\section{Spin conservation and the first dipolar correction to critical dynamics}

\subsection*{Where spin conservation enters}

Let $\mathbf s(\mathbf x)$ be the spin density, in units of $\hbar$, of a ferromagnet in $d>2$ dimensions, and let $H[\mathbf s]$ be its coarse-grained free energy. The Poisson brackets $\{s_i(\mathbf x),s_j(\mathbf x')\}=\hbar^{-1}\epsilon_{ijl}\,s_l(\mathbf x)\,\delta(\mathbf x-\mathbf x')$ give the precession
\begin{equation}
\hbar\,\partial_t\mathbf s=-\mathbf s\times\frac{\delta H}{\delta\mathbf s}.
\label{eq:prec}
\end{equation}
Model J adds to this a diffusion term proportional to $\nabla^2\,\delta H/\delta\mathbf s$ and the corresponding thermal noise. In model G, the antiferromagnet, the order parameter is a nonconserved staggered spin whose rotations are generated by $\mathbf s$, while $\mathbf s$ itself has a Gaussian static weight with a finite susceptibility.

The assumption examined here is that $H$ is invariant under a uniform rotation of all spins at fixed positions. The total spin generates this rotation and is therefore conserved. Now add an energy $-\mathbf h\cdot\int\mathbf s\,d^dx$. The new term turns all spins at the angular frequency $h/\hbar$. Because of the invariance, the other terms keep their form under this turning, and $\mathbf h$ disappears from the equations of motion in a rotating frame. The same is true after short-wavelength fluctuations have been eliminated, so the precession coupling, which converts $h$ into a frequency, is not renormalised.

Suppose that dynamic scaling holds with a single exponent, $\omega=q^z\,\Omega(q\xi)$, where $\xi$ is the correlation length. Frequency and field then have the same scaling dimension. The root-mean-square spin in a correlation volume is $S_\xi\propto(\chi\xi^d)^{1/2}$, with $\chi$ the uniform susceptibility, and the characteristic field obeys $hS_\xi\sim k_BT$. Hence $\xi^{z}\propto(\chi\xi^d)^{1/2}$. With $\chi\propto\xi^{2-\eta}$ for the ferromagnet, $\eta$ being the anomalous dimension, and a constant $\chi$ for the antiferromagnet,
\begin{equation}
z_{\mathrm J}=\frac{d+2-\eta}{2},\qquad z_{\mathrm G}=\frac d2 .
\label{eq:z}
\end{equation}
Precession controls the slow dynamics when its frequency exceeds the purely dissipative rate. At the Gaussian fixed point that rate goes as $\xi^{-4}$ in model J and as $\xi^{-2}$ in model G, which sets the limits $d<6$ and $d<4$, respectively. For $2<d<4$, matching the scaling form to a hydrodynamic law $\omega=Dq^2$ gives $D\propto\xi^{2-z}$, both for the spin diffusion constant above $T_c$ and for the spin-wave stiffness of the ferromagnet below $T_c$.

\subsection*{Dropping the assumption}

Take an infinite three-dimensional ferromagnet in which each unit of spin carries a magnetic moment of magnitude $g_s\mu_B$. Write $\int_{\mathbf q}=\int d^3q/(2\pi)^3$ and $\mathbf s(\mathbf x)=\int_{\mathbf q}\mathbf s_{\mathbf q}e^{i\mathbf q\cdot\mathbf x}$. A magnetisation wave $\mathbf M_{\mathbf q}$ produces the magnetostatic field $-\hat{\mathbf q}(\hat{\mathbf q}\cdot\mathbf M_{\mathbf q})$, in SI units. To the exchange energy $\tfrac12\rho\int(\nabla\mathbf s)^2d^3x$ we must therefore add $\tfrac12\mu_0(g_s\mu_B)^2\int_{\mathbf q}|\hat{\mathbf q}\cdot\mathbf s_{\mathbf q}|^2$. This term ties the spin direction to the wave vector. It changes under a rotation of the spins alone, so the rotating-frame argument no longer applies.

We work at $T=T_c$ with Gaussian statics, so that $\eta=0$ and Eq.~\eqref{eq:z} gives $z=5/2$. In terms of $\boldsymbol\phi=(\rho/k_BT_c)^{1/2}\mathbf s$,
\begin{equation}
\mathcal H=\frac{H}{k_BT_c}=\frac12\int_{\mathbf q}\Big[q^2|\boldsymbol\phi_{\mathbf q}|^2+q_D^2\,|\hat{\mathbf q}\cdot\boldsymbol\phi_{\mathbf q}|^2\Big],
\qquad q_D^2=\frac{\mu_0(g_s\mu_B)^2}{\rho}.
\label{eq:H}
\end{equation}
For each $\mathbf q$ choose three orthonormal polarisation vectors $\mathbf e_\alpha(\mathbf q)$, one longitudinal ($L$, along $\mathbf q$) and two transverse ($T$). The variances of the corresponding amplitudes $\phi_\alpha(\mathbf q)$, per unit volume, are
\begin{equation}
\chi_T(q)=\frac1{q^2},\qquad \chi_L(q)=\frac1{q^2+q_D^2}.
\label{eq:chi}
\end{equation}
Below the dipolar wave number $q_D$ the longitudinal fluctuations saturate, while the transverse ones stay critical.

Equation~\eqref{eq:prec} becomes $\partial_t\boldsymbol\phi=-g\,\boldsymbol\phi\times\delta\mathcal H/\delta\boldsymbol\phi$, with $g=(\rho k_BT_c)^{1/2}/\hbar$. We put $\mathbf p=\mathbf q-\mathbf k$ and symmetrise in $\mathbf k$ and $\mathbf p$, which gives
\begin{equation}
\partial_t\phi_\alpha(\mathbf q)=-\frac g2\int_{\mathbf k}\sum_{\beta\sigma}V_{\alpha\beta\sigma}\big[\chi_\sigma^{-1}(p)-\chi_\beta^{-1}(k)\big]\phi_\beta(\mathbf k)\,\phi_\sigma(\mathbf p),
\label{eq:torque}
\end{equation}
where $V_{\alpha\beta\sigma}=\mathbf e_\alpha(\mathbf q)\cdot[\mathbf e_\beta(\mathbf k)\times\mathbf e_\sigma(\mathbf p)]$.

Three premises, those of mode-coupling theory with Lorentzian lines, close the problem. First, each mode decays exponentially, at a rate $\Gamma_\alpha(q)$. Second, $\Gamma_\alpha\chi_\alpha$ equals the integral over positive times of the autocorrelation of the torque on the right of Eq.~\eqref{eq:torque}, with no bare dissipative term added. Third, the four-spin average in that autocorrelation factorises into pair correlations. The two possible pairings contribute equally, and the time integral gives
\begin{equation}
\Gamma_\alpha(q)=\frac{g^2}{2\chi_\alpha(q)}\int_{\mathbf k}\sum_{\beta\sigma}
\frac{V_{\alpha\beta\sigma}^2\,F_{\beta\sigma}}{\Gamma_\beta(k)+\Gamma_\sigma(p)},
\label{eq:mc}
\end{equation}
with
\begin{equation}
F_{\beta\sigma}=\big[\chi_\sigma^{-1}(p)-\chi_\beta^{-1}(k)\big]^2\chi_\beta(k)\chi_\sigma(p)
=\frac{\chi_\beta(k)}{\chi_\sigma(p)}+\frac{\chi_\sigma(p)}{\chi_\beta(k)}-2 .
\label{eq:F}
\end{equation}
We take the continuum limit and integrate over all $\mathbf k$. The parameters left are $g$ and $q_D$, so dimensional analysis makes each rate $gq^{5/2}$ times a function of $q_D/q$.

\subsection*{The isotropic solution}

For $q_D=0$ the polarisations are equivalent, $\sum_{\beta\sigma}V_{\alpha\beta\sigma}^2=2$, and $F=(p^2-k^2)^2/(k^2p^2)$. At $q=0$ we have $p=k$ and $F$ vanishes: this is how spin conservation appears in Eq.~\eqref{eq:mc}. With $\Gamma\propto q^z$ the right side scales as $q^{5-z}$, so $z=5/2$, in agreement with Eq.~\eqref{eq:z}.

To find the amplitude, set $x=k/q$ and $y=p/q$. Then $d^3k=2\pi q^3xy\,dx\,dy$ on the region $|x-y|\le1\le x+y$, and
\begin{equation}
\Gamma_0(q)=Aq^{5/2},\qquad A^2=\frac{g^2I}{4\pi^2},\qquad
I=\iint\frac{(x^2-y^2)^2\,dx\,dy}{xy\,(x^{5/2}+y^{5/2})}.
\label{eq:iso}
\end{equation}
By symmetry we may take twice the part with $y<x$. There we put $y=tx$ and integrate $x$ from $1/(1+t)$ to $1/(1-t)$, with the result
\begin{equation}
I=\frac43\int_0^1\frac{(1+t)^2(1-t)^{1/2}-(1-t)^2(1+t)^{1/2}}{t\,(1+t^{5/2})}\,dt=2.669.
\label{eq:I}
\end{equation}

\subsection*{The first correction}

Now let $q\gg q_D$. Although Eq.~\eqref{eq:H} contains $q_D^2$, the rates cannot be expanded in that quantity. The expansion of $\chi_L(k)$ would give a term $-q_D^2/k^4$, whose integral over $\mathbf k$ diverges at small $k$. The divergence is cut off at $k\sim q_D$, and the unexpanded integral is linear in $q_D$:
\begin{equation}
\int_{\mathbf k}\big[\chi_L(k)-\chi_T(k)\big]=-\frac1{2\pi^2}\int_0^\infty\frac{q_D^2\,dk}{k^2+q_D^2}=-\frac{q_D}{4\pi}.
\label{eq:soft}
\end{equation}
To isolate this term, choose $k_0$ with $q_D\ll k_0\ll q$. Where both $k$ and $p$ exceed $k_0$, the expansion in $q_D^2$ is allowed. It changes the rate by a relative amount of order $q_D^2/(k_0q)$, which is small compared with $q_D/q$. The linear term thus comes from the two regions $k<k_0$ and $p<k_0$, and these contribute equally.

In the region $k<k_0$ we have $p\simeq q$, and the first term of Eq.~\eqref{eq:F} dominates, $F_{\beta\sigma}\simeq q^2\chi_\beta(k)$. The denominator of Eq.~\eqref{eq:mc} reduces to $\Gamma_0(q)$, because the mode $\mathbf k$ is much slower than the mode $\mathbf p$. The dipolar energy therefore acts through the term $\beta=L$. Its polarisation weight follows from the completeness of the vectors $\mathbf e_\sigma$:
\begin{equation}
\sum_\sigma V_{\alpha L\sigma}^2=|\mathbf e_\alpha\times\hat{\mathbf k}|^2=1-(\mathbf e_\alpha\cdot\hat{\mathbf k})^2 .
\label{eq:weight}
\end{equation}
The average of this weight over the directions of $\mathbf k$ is $2/3$ for every $\alpha$. With the rates in the denominator held fixed, the two regions together change $\Gamma_\alpha$ by
\begin{equation}
\delta\Gamma^{(1)}=2\cdot\frac{g^2q^2}{2}\cdot\frac23\cdot\frac{q^2}{Aq^{5/2}}\Big(-\frac{q_D}{4\pi}\Big)
=-\frac{2\pi}{3I}\,\frac{q_D}{q}\,\Gamma_0(q),
\label{eq:source}
\end{equation}
where the last step uses Eq.~\eqref{eq:iso}.

The rates in the denominator change at the same order. Since Eq.~\eqref{eq:source} does not depend on the polarisation, we insert $\Gamma_\alpha=\Gamma_0\,(1+b\,q_D/q)$ with a common coefficient $b$. The denominator gains $Ab\,q_D(k^{3/2}+p^{3/2})$, and linearising Eq.~\eqref{eq:mc} gives the second contribution,
\begin{equation}
\delta\Gamma^{(2)}=-b\,\frac KI\,\frac{q_D}{q}\,\Gamma_0(q),\qquad
K=\iint\frac{(x^2-y^2)^2(x^{3/2}+y^{3/2})}{xy\,(x^{5/2}+y^{5/2})^2}\,dx\,dy .
\label{eq:feedback}
\end{equation}
This integral converges at $x\to0$ and at $y\to0$. The modes with $k\lesssim q_D$ or $p\lesssim q_D$, for which the inserted form does not hold, therefore do not affect it at this order. The substitution $y=tx$ reduces it to
\begin{equation}
K=4\int_0^1\frac{(1+t^{3/2})\big[(1+t)^2(1-t)^{3/2}-(1-t)^2(1+t)^{3/2}\big]}{t\,(1+t^{5/2})^2}\,dt=2.372.
\end{equation}
Self-consistency requires $\delta\Gamma^{(1)}+\delta\Gamma^{(2)}=b\,(q_D/q)\,\Gamma_0$, that is, $bI=-2\pi/3-bK$. Hence
\begin{equation}
\Gamma_{L,T}(q)=Aq^{5/2}\Big[1+b\,\frac{q_D}{q}+o\Big(\frac{q_D}{q}\Big)\Big],\qquad
b=-\frac{2\pi}{3(I+K)}=-0.415.
\label{eq:result}
\end{equation}
The first correction is linear in $q_D$, is the same for both polarisations, and slows the relaxation. Its sign comes from Eq.~\eqref{eq:soft}. A mode dephases by precessing in the fluctuating long-wavelength magnetisation, and the dipolar energy suppresses the longitudinal part of those fluctuations. To the same order the local exponent is
\begin{equation}
z_{\mathrm{eff}}=\frac{d\ln\Gamma_T}{d\ln q}=\frac52+|b|\,\frac{q_D}{q}.
\label{eq:zeff}
\end{equation}

\subsection*{The limit of small wave numbers}

The loss of conservation shows directly at $q\ll q_D$. At $p=k$ the mixed terms of Eq.~\eqref{eq:F} no longer vanish, since $F_{LT}=F_{TL}=q_D^4\chi_L(k)\chi_T(k)$. Their angular weight is again given by Eq.~\eqref{eq:weight}, so for $q\to0$
\begin{equation}
\Gamma_\alpha(q)\simeq\frac{\lambda}{\chi_\alpha(q)},\qquad
\lambda=\frac23\,g^2q_D^4\int_{\mathbf k}\frac{\chi_L(k)\,\chi_T(k)}{\Gamma_L(k)+\Gamma_T(k)} .
\label{eq:lambda}
\end{equation}
This solution is self-consistent. The integral converges at small $k$, where $\Gamma_L\to\lambda q_D^2$, and at large $k$, where the radial integrand falls as $k^{-9/2}$. The terms with two equal polarisations vanish with $q$. For two longitudinal modes, $F_{LL}$ carries the factor $(p^2-k^2)^2$, which is of order $q^2$. For two transverse modes we use $\Gamma_T=\lambda k^2$ and bound the polarisation sum by 2. The integral of Eq.~\eqref{eq:iso}, with the powers $5/2$ replaced by 2, equals $\pi$, so their contribution to $\Gamma_\alpha\chi_\alpha$ is at most $g^2q/(4\pi\lambda)$ at leading order.

The critical transverse modes thus relax at the rate $\Gamma_T=\lambda q^2$, and $z=2$ within the present premises. Dimensional analysis gives $\lambda\propto gq_D^{1/2}$, so the ratio $\Gamma_T/\Gamma_0$ grows as $(q_D/q)^{1/2}$ for $q\to0$. At large $q$ the same ratio approaches unity from below, by Eq.~\eqref{eq:result}. A continuous solution joining the two limits therefore has a minimum of $\Gamma_T/\Gamma_0$, and the crossover is not monotonic: as $q$ decreases, $z_{\mathrm{eff}}$ first rises above $5/2$ and later falls to 2.

\subsection*{Size of the correction in a model of EuS}

We use two compiled values for EuS: the rock-salt lattice constant $a=5.97$~\AA\ (room temperature; listed by Sci.\ Rep.) and the Curie temperature $T_c=16.6$~K (listed by arXiv:1003.2039). The remaining ingredients are assumed, and the numbers below belong to the model so defined. On the face-centred cubic Eu sublattice, of density $n=4/a^3$, we place spins of assumed length $S=3.5$ and assumed factor $g_s=2$. They interact by a nearest-neighbour exchange $-J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j$, each pair being counted once. We fix $J$ by the mean-field relation for exchange alone, $k_BT_c=4JS(S+1)$, which gives $J/k_B=0.263$~K.

The twelve neighbour vectors $\boldsymbol\delta$ have squared length $a^2/2$, so $J\sum_{\boldsymbol\delta}\cos(\mathbf q\cdot\boldsymbol\delta)=12J-Ja^2q^2+O(q^4)$ and $\rho=Ja^2/n$. Equation~\eqref{eq:H} then gives
\begin{equation}
(q_Da)^2=\frac{16\,S(S+1)\,\mu_0(g_s\mu_B)^2}{k_BT_c\,a^3}=2.23,
\end{equation}
or $q_D=0.250$~\AA$^{-1}$. The regime with $z=2$ lies at wavelengths much longer than $2\pi/q_D=2.51$~nm. The scale of the rates follows from Eq.~\eqref{eq:iso}:
\begin{equation}
\hbar\Gamma_0(q_D)=\frac{\sqrt I}{2\pi}\,\big(\rho k_BT_c\,q_D^5\big)^{1/2}=0.0640\ \text{meV}.
\end{equation}

Equation~\eqref{eq:result} was derived for $q\gg q_D$ and in the continuum limit. The latter requires $q\ll q_B$, where $q_B=2\pi/a=1.05$~\AA$^{-1}$ is the zone boundary along a cube axis. The two ends of this window differ by a factor of 4.2. At its geometric centre, $q_*=(q_Dq_B)^{1/2}=0.513$~\AA$^{-1}$, both expansion parameters, $q_D/q$ and $q/q_B$, equal 0.49. There the isotropic rate is $\hbar\Gamma_0=0.39$~meV. The first dipolar term lowers it by 20\%, to $0.31$~meV, and Eq.~\eqref{eq:zeff} gives $z_{\mathrm{eff}}=2.7$ at first order.

The corrected rate stays below the isotropic one across the whole window, and the relative gap widens as $q$ decreases. The figure shows the ratio $\Gamma_{L,T}/\Gamma_0=1+b\,q_D/q$ of Eq.~\eqref{eq:result} for the model of EuS, with $b=-0.415$ and $q_D=0.250$~\AA$^{-1}$. Near and beyond the two ends of the window the curve is only an extrapolation, since $q_D/q$ or $q/q_B$ reaches unity there.

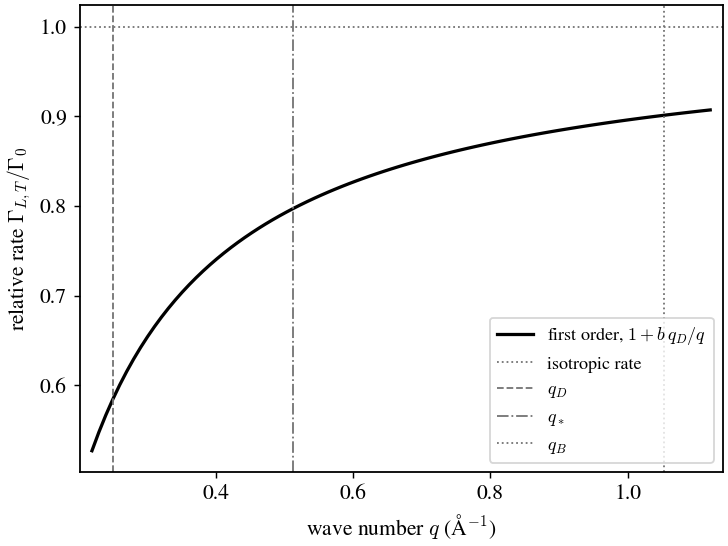

The term $|b|\,q_D/q$ decreases with increasing $q$, but at $q=q_B$ it is still 0.099. 